\section{The condensation window for cryogenic pore protection}

A porous dielectric is cooled while it is exposed to a condensable vapour. We call a pore \emph{protected} when it is filled with condensate, so that it offers no open volume to the reactive species of a plasma, and we call a flat surface \emph{clear} when no bulk condensate is stable on it. The \emph{condensation window} is the range of temperature in which, at a given vapour pressure, the pores are protected and the flat surface is clear. The problems below construct this window from the following premises.

\begin{enumerate}
\item The condensate is a liquid whose molar volume $V_m$ is independent of temperature and pressure. It keeps its bulk properties inside a pore.
\item The vapour is a single ideal gas at the temperature $T$ of the dielectric, held at the pressure $p$ by a reservoir. It is dilute, $p<RT/V_m$, where $R$ is the gas constant.
\item A pore is a long rigid cylinder of radius $a$, and contributions of its ends are omitted. The interfaces are sharp, with constant tensions $\gamma$ (liquid--vapour), $\gamma_{sv}$ (wall--vapour) and $\gamma_{sl}$ (wall--liquid). The contact angle $\theta$, measured through the liquid, obeys Young's law $\gamma_{sv}-\gamma_{sl}=\gamma\cos\theta$. The wall is wetted: $0\le\theta<\pi/2$.
\item At fixed pressure the molar enthalpy of vaporization $H>0$ is independent of temperature.
\end{enumerate}

We measure the driving force for condensation by
\begin{equation}
\Delta\mu(T,p)=\mu_v(T,p)-\mu_l(T,p),
\end{equation}
the difference between the molar chemical potentials of vapour and bulk liquid, both taken at the pressure $p$. Bulk liquid is stable on a flat surface when $\Delta\mu>0$. The condition $\Delta\mu=0$ defines the saturation pressure $p_s(T)$ at a given temperature, and the flat-surface condensation temperature $T_0$ at a given pressure.

\subsection*{Problem 1. The condition for filling a pore}

A pore contains a column of liquid that ends in a meniscus. Find the condition under which the column grows, and express it through the radius of curvature $r$ of the meniscus, counted positive for a surface that is concave towards the vapour.

\paragraph{Solution.}
Let the meniscus advance by $dz$ without changing its shape. The amount $dn=\pi a^2\,dz/V_m$ passes from vapour to liquid, and the wall area $2\pi a\,dz$ changes its tension from $\gamma_{sv}$ to $\gamma_{sl}$. With Young's law, the Gibbs energy changes by
\begin{equation}
dG=-\Delta\mu\,dn-2\pi a\gamma\cos\theta\,dz
=-\left(\Delta\mu+\frac{2\gamma V_m\cos\theta}{a}\right)dn .
\end{equation}
The meniscus is a spherical cap centred on the axis. It meets the wall at the angle $\theta$, so that $a=r\cos\theta$. We define the molar capillary energy
\begin{equation}
E=\frac{2\gamma V_m}{r},\qquad r=\frac{a}{\cos\theta},
\label{eq:cw-E}
\end{equation}
which is positive for a wetted wall. The column grows when $dG/dn<0$, that is, when
\begin{equation}
\Delta\mu(T,p)+E>0 .
\label{eq:cw-fill}
\end{equation}

The same condition follows from the Young--Laplace law. The liquid behind the meniscus is at the pressure $p-2\gamma/r$. Since $(\partial\mu_l/\partial p)_T=V_m$ is constant, its chemical potential is $\mu_l(T,p)-E$, and the vapour condenses when $\mu_v$ exceeds this value. The pore is therefore protected, and the flat surface clear, in the range
\begin{equation}
-E<\Delta\mu<0 .
\label{eq:cw-range}
\end{equation}

\subsection*{Problem 2. The window in pressure}

At fixed temperature, find the pressure $p_c$ above which the pore fills. Reduce the result to the Kelvin equation and bound the term that is dropped.

\paragraph{Solution.}
The pressure derivative of each chemical potential is the molar volume of its phase, so that
\begin{equation}
\left(\frac{\partial\Delta\mu}{\partial p}\right)_T=\frac{RT}{p}-V_m .
\label{eq:cw-dp}
\end{equation}
Integration from $p_s$, where $\Delta\mu$ vanishes, gives
\begin{equation}
\Delta\mu=RT\ln\frac{p}{p_s}-V_m\,(p-p_s).
\end{equation}
The derivative \eqref{eq:cw-dp} is positive for a dilute vapour, and $\Delta\mu\to-\infty$ as $p\to0$. The equation $\Delta\mu=-E$ thus has a single root $p_c$ between $0$ and $p_s$, which satisfies
\begin{equation}
RT\ln\frac{p_c}{p_s}=-E-V_m\,(p_s-p_c).
\end{equation}
The last term is smaller in magnitude than $V_mp_s$, so its ratio to $E$ is less than $rp_s/(2\gamma)$. When the saturation pressure is small compared with the Laplace pressure $2\gamma/r$, we drop this term and obtain the Kelvin equation
\begin{equation}
p_c(T)=p_s(T)\exp\left(-\frac{2\gamma V_m}{rRT}\right).
\label{eq:cw-kelvin}
\end{equation}
At fixed temperature the range \eqref{eq:cw-range} is $p_c<p<p_s$, and its ends differ by the factor $\exp(E/RT)$.

\subsection*{Problem 3. Condensation on the flat surface}

(a) Find the temperature dependence of $\Delta\mu$ at fixed pressure. (b) One point $(T_*,p_*)$ of the flat coexistence curve is known, together with the enthalpy of vaporization $H_*$ at that point. Find $T_0$ at another pressure $p$, and the curve $p_s(T)$.

\paragraph{Solution.}
(a) The Gibbs--Helmholtz relation, applied to both phases, reads
\begin{equation}
\left(\frac{\partial}{\partial T}\frac{\Delta\mu}{T}\right)_p=-\frac{H}{T^2}.
\end{equation}
We integrate from $T_0$, where $\Delta\mu=0$, with constant $H$. This gives $\Delta\mu/T=H(1/T-1/T_0)$, or
\begin{equation}
\Delta\mu=H\left(1-\frac{T}{T_0}\right)=-S\,(T-T_0),\qquad S=\frac{H}{T_0}.
\label{eq:cw-linear}
\end{equation}
The driving force falls linearly with temperature. The magnitude $S$ of its slope is the molar entropy of vaporization at the pressure $p$.

(b) At the pressure $p_*$, Eq.~\eqref{eq:cw-linear} gives $\Delta\mu=H_*(1-T/T_*)$. Integrating Eq.~\eqref{eq:cw-dp} from $p_*$ to $p$, we find
\begin{equation}
\Delta\mu(T,p)=H_*\left(1-\frac{T}{T_*}\right)+RT\ln\frac{p}{p_*}+V_m\,(p_*-p).
\label{eq:cw-full}
\end{equation}
Comparison with the form $\Delta\mu=H-TS$ of Eq.~\eqref{eq:cw-linear} identifies
\begin{equation}
H=H_*+V_m\,(p_*-p),\qquad S=\frac{H_*}{T_*}+R\ln\frac{p_*}{p},\qquad T_0=\frac{H}{S}.
\label{eq:cw-T0}
\end{equation}
If we drop the last term of Eq.~\eqref{eq:cw-full}, which is of the same kind as the term dropped in Problem 2, then $H=H_*$ at every pressure, and $\Delta\mu=0$ becomes the integrated Clausius--Clapeyron equation
\begin{equation}
p_s(T)=p_*\exp\left[-\frac{H_*}{R}\left(\frac{1}{T}-\frac{1}{T_*}\right)\right].
\label{eq:cw-cc}
\end{equation}

\subsection*{Problem 4. The window in temperature}

A vapour at the pressure $p$ condenses on a flat surface at $T_0$. (a) Up to what temperature $T_c$ does it condense, at the same pressure, in a pore of meniscus radius $r$? (b) Recover the result from the Kelvin and Clausius--Clapeyron equations. (c) Find how the width of the window depends on pressure.

\paragraph{Solution.}
(a) We insert Eq.~\eqref{eq:cw-linear} into the filling condition \eqref{eq:cw-fill}. The pore fills when $H(1-T/T_0)+E>0$. Because $E$ and $H$ are independent of temperature, this inequality is linear in $T$, and it holds below
\begin{equation}
\boxed{\,T_c=T_0\left(1+\frac{2\gamma V_m}{rH}\right).}
\label{eq:cw-Tc}
\end{equation}
The flat surface is clear above $T_0$, so the condensation window is $T_0<T<T_c$. Equation~\eqref{eq:cw-Tc} follows from the four premises without an expansion in $E/H$, and with $H$ taken at the pressure $p$ it does not require the terms in $V_mp$ to be dropped.

(b) The given pressure is both the flat saturation pressure at $T_0$ and the filling pressure at $T_c$, so that $p=p_s(T_0)=p_c(T_c)$. Equations~\eqref{eq:cw-cc} and \eqref{eq:cw-kelvin}, with $H_*=H$, give two expressions for one logarithm:
\begin{equation}
\ln\frac{p_s(T_0)}{p_s(T_c)}=\frac{H}{R}\left(\frac{1}{T_c}-\frac{1}{T_0}\right)=-\frac{E}{RT_c}.
\end{equation}
The Kelvin exponent is evaluated at $T_c$, the temperature of the pore. Multiplication by $RT_c$ gives $H(1-T_c/T_0)=-E$, which is Eq.~\eqref{eq:cw-Tc} again.

(c) By Eq.~\eqref{eq:cw-T0} the width is
\begin{equation}
\Delta T=T_c-T_0=\frac{E}{S}=\frac{2\gamma V_m/r}{H_*/T_*+R\ln(p_*/p)} .
\label{eq:cw-width}
\end{equation}
It is the capillary energy divided by the entropy of vaporization. A higher pressure lowers the entropy of the vapour and widens the window, at the rate
\begin{equation}
\frac{d\,\Delta T}{d\ln p}=\frac{RE}{S^2}>0 .
\end{equation}
At fixed pressure the width is proportional to $\cos\theta/a$, and it tends to zero as $\theta\to\pi/2$.

\subsection*{Problem 5. Wider pores and open pores}

(a) At a temperature $T>T_0$, which pore radii are protected in equilibrium? (b) An empty pore with $\theta=0$ is open at both ends and contains no meniscus. Suppose that it fills through an annular film of uniform thickness on its wall. Up to what temperature does this film grow without a barrier?

\paragraph{Solution.}
(a) With Eqs.~\eqref{eq:cw-E} and \eqref{eq:cw-linear}, the filling condition becomes $2\gamma V_m\cos\theta/a>S(T-T_0)$. The protected pores are those with
\begin{equation}
a<a_{\max}(T)=\frac{2\gamma V_m\cos\theta}{S\,(T-T_0)} .
\label{eq:cw-amax}
\end{equation}
On cooling, the narrowest pores fill first. For a dielectric with a range of radii and a common contact angle, the window in which all pores are protected is that of the widest pore.

(b) Let the film occupy the region between an inner radius $\rho$ and the wall. For $\theta=0$ Young's law gives $\gamma_{sv}-\gamma_{sl}=\gamma$. The Gibbs energy per unit length, measured from that of the empty pore, is then
\begin{equation}
g(\rho)=-\frac{\pi(a^2-\rho^2)}{V_m}\,\Delta\mu+2\pi\gamma\,(\rho-a),
\qquad
\frac{dg}{d\rho}=2\pi\left(\gamma+\frac{\rho\,\Delta\mu}{V_m}\right).
\end{equation}
The filled pore has $g(0)=-\pi a^2(\Delta\mu+E)/V_m$, in agreement with Problem 1. Above $T_0$ we have $\Delta\mu<0$, and $g$ has a maximum at $\rho_b=\gamma V_m/|\Delta\mu|$. If $\rho_b\ge a$, the energy falls all the way from $\rho=a$ to $\rho=0$, and the film grows until the pore is full. This requires $|\Delta\mu|\le\gamma V_m/a=E/2$, which by Eq.~\eqref{eq:cw-linear} holds up to
\begin{equation}
T_f=T_0\left(1+\frac{\gamma V_m}{aH}\right)=T_0+\frac{\Delta T}{2}.
\label{eq:cw-Tf}
\end{equation}
Between $T_f$ and $T_c$ the filled pore has the lower Gibbs energy, but the uniform film must cross a barrier per unit length of
\begin{equation}
g(\rho_b)=\frac{\pi\gamma\,(a-\rho_b)^2}{\rho_b}.
\end{equation}
If this barrier is not crossed, the open pore fills at $T_f$ on cooling. Once full it has a meniscus at each end, so on warming it stays full up to $T_c$. The upper half of the window is then reached by cooling to $T_f$ first and warming afterwards.

\subsection*{Problem 6. A crystal on the flat surface}

Suppose that the flat surface can carry a crystal of the condensing substance, while the condensate in the pore stays liquid. At the pressure $p$ the crystal has the melting temperature $T_m>T_0$ and a constant molar enthalpy of fusion $L>0$, so that $T_0$ refers to the supercooled liquid. Find the window and the condition for its existence.

\paragraph{Solution.}
Let $\mu_x$ be the chemical potential of the crystal. The integration of Problem 3(a), applied to melting, gives $\mu_l-\mu_x=L(1-T/T_m)$. Adding Eq.~\eqref{eq:cw-linear}, we obtain
\begin{equation}
\mu_v-\mu_x=H\left(1-\frac{T}{T_0}\right)+L\left(1-\frac{T}{T_m}\right).
\end{equation}
This difference decreases with temperature, and the crystal is stable against the vapour below
\begin{equation}
T_x=\frac{H+L}{H/T_0+L/T_m}.
\label{eq:cw-Tx}
\end{equation}
The reciprocal $1/T_x$ is a weighted mean of $1/T_0$ and $1/T_m$, so that $T_0<T_x<T_m$. The lower edge of the window therefore rises from $T_0$ to $T_x$. The upper edge involves the liquid and the vapour alone and remains $T_c$. Using $HT_c/T_0=H+E$, we find the width
\begin{equation}
T_c-T_x=\frac{E-L\,(1-T_c/T_m)}{H/T_0+L/T_m}.
\label{eq:cw-xwidth}
\end{equation}
For $T_c<T_m$ it is positive when
\begin{equation}
L<L_{\max}=\frac{E}{1-T_c/T_m}.
\label{eq:cw-Lmax}
\end{equation}
A window thus exists when, at $T_c$, the meniscus lowers the chemical potential of the liquid by more than crystallization would.

\subsection*{Problem 7. Etch products in nanometre pores}

A dielectric with pores of radius $a=1\,\mathrm{nm}$ is etched below $-100\,{}^\circ\mathrm{C}$ and is exposed to the etch product $\mathrm{SiF_4}$ at $p=1\,\mathrm{Pa}$. Represent the etch product by a model vapour with the assumed parameters
\begin{equation}
\begin{gathered}
\gamma=20\,\mathrm{mN/m},\qquad V_m=60\,\mathrm{cm^3/mol},\qquad \theta=0,\\
H_*=20\,\mathrm{kJ/mol},\qquad T_*=180\,\mathrm{K},\qquad p_*=100\,\mathrm{kPa},
\end{gathered}
\end{equation}
and take the four premises to hold at this pore size. The results are those of the model and are not measured properties of $\mathrm{SiF_4}$.

(a) Find the condensation window. (b) What pressure would fill the pores at $-100\,{}^\circ\mathrm{C}$? (c) Tabulate the window for pressures from $0.1$ to $100\,\mathrm{Pa}$. (d) At $1\,\mathrm{Pa}$ and $100\,\mathrm{K}$, find the largest protected radius, and decide whether open pores of the given radius fill without a barrier. (e) Find the window at $1\,\mathrm{Pa}$ if the flat surface can carry a crystal with the assumed values $T_m=180\,\mathrm{K}$ and $L=4\,\mathrm{kJ/mol}$.

\paragraph{Solution.}
(a) For $\theta=0$ the meniscus radius equals the pore radius. The Laplace pressure is $2\gamma/r=40\,\mathrm{MPa}$, and the capillary energy is $E=2.40\,\mathrm{kJ/mol}$. Equation~\eqref{eq:cw-T0} gives $H=20.006\,\mathrm{kJ/mol}$ and $S=206.8\,\mathrm{J/(mol\,K)}$, so that $E/H=0.120$. With Eq.~\eqref{eq:cw-Tc} we obtain
\begin{equation}
T_0=96.7\,\mathrm{K},\qquad T_c=108.3\,\mathrm{K},\qquad \Delta T=11.6\,\mathrm{K}.
\end{equation}
On the Celsius scale the window extends from $-176.4\,{}^\circ\mathrm{C}$ to $-164.8\,{}^\circ\mathrm{C}$. Its upper edge lies $64.8\,\mathrm{K}$ below $-100\,{}^\circ\mathrm{C}$, and over that interval the pores of the model remain empty.

(b) At $T=173.15\,\mathrm{K}$, Eq.~\eqref{eq:cw-cc} gives $p_s=58.9\,\mathrm{kPa}$. The Kelvin factor in Eq.~\eqref{eq:cw-kelvin} is $0.189$, so that $p_c=11.13\,\mathrm{kPa}$. Solving $\Delta\mu=-E$ with all terms of Eq.~\eqref{eq:cw-full} gives $11.09\,\mathrm{kPa}$, which differs by less than one per cent. Filling the pores at this temperature thus takes more than $10^4$ times the given pressure.

(c) Equations~\eqref{eq:cw-T0}, \eqref{eq:cw-Tc} and \eqref{eq:cw-width} give the following values.
\begin{center}
\begin{tabular}{cccc}
\hline
$p$ (Pa) & $T_0$ (K) & $T_c$ (K) & $\Delta T$ (K)\\
\hline
$0.1$ & $88.5$ & $99.2$ & $10.6$\\
$1$ & $96.7$ & $108.3$ & $11.6$\\
$10$ & $106.6$ & $119.4$ & $12.8$\\
$100$ & $118.7$ & $132.9$ & $14.2$\\
\hline
\end{tabular}
\end{center}
All four windows lie below $-100\,{}^\circ\mathrm{C}$. Those at the lowest and the highest pressure do not overlap, so no single temperature serves the whole range of pressure.

The plot below shows the edges $T_0$ and $T_c$ against pressure for the model vapour, with $a=1\,\mathrm{nm}$ and $\theta=0$. The window between them widens only from $10.6$ to $14.2\,\mathrm{K}$ over this range, while its lower edge rises by $30\,\mathrm{K}$. The middle curve is $T_f$ of Eq.~\eqref{eq:cw-Tf}, which halves the window at every pressure and below which an empty open pore fills without a barrier.

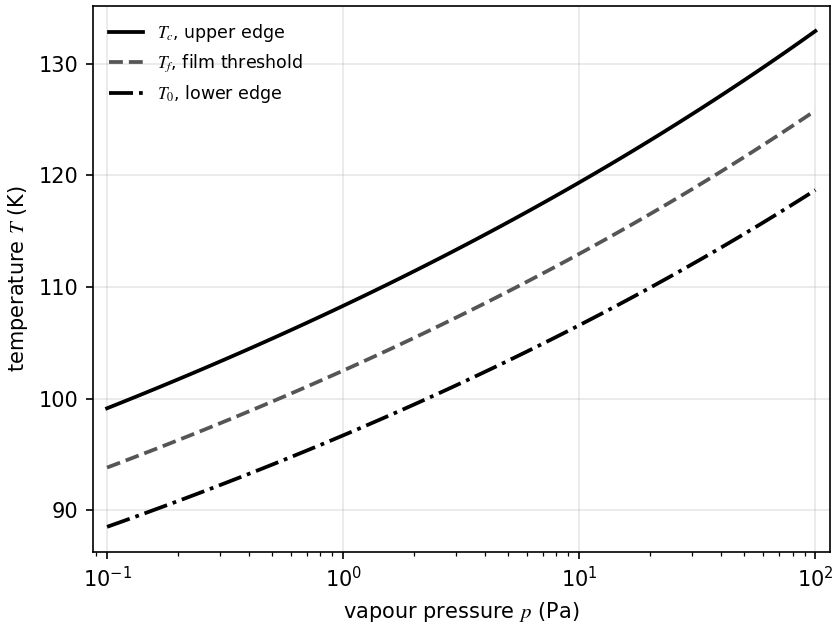

(d) The temperature $100\,\mathrm{K}$ is $3.3\,\mathrm{K}$ above $T_0$, so no bulk liquid is stable on the flat surface. Equation~\eqref{eq:cw-amax} gives $a_{\max}=3.5\,\mathrm{nm}$, which exceeds the given radius. For that radius Eq.~\eqref{eq:cw-Tf} gives $T_f=102.5\,\mathrm{K}$. The dielectric is colder than $T_f$, and its open pores fill without a barrier.

(e) Equation~\eqref{eq:cw-Lmax} gives $L_{\max}=6.0\,\mathrm{kJ/mol}$. The assumed enthalpy of fusion is smaller, so a window exists. By Eq.~\eqref{eq:cw-Tx} its lower edge is $T_x=104.8\,\mathrm{K}$, and by Eq.~\eqref{eq:cw-xwidth} its width is $3.5\,\mathrm{K}$. Since $T_x$ exceeds $T_f$, this window lies wholly in the range where an empty open pore must cross the film barrier, whereas a pore that already holds a meniscus fills by its advance. With the crystal admitted, the $1\,\mathrm{nm}$ pores of the model are protected in equilibrium, and the flat surface is clear, between $-168.3\,{}^\circ\mathrm{C}$ and $-164.8\,{}^\circ\mathrm{C}$.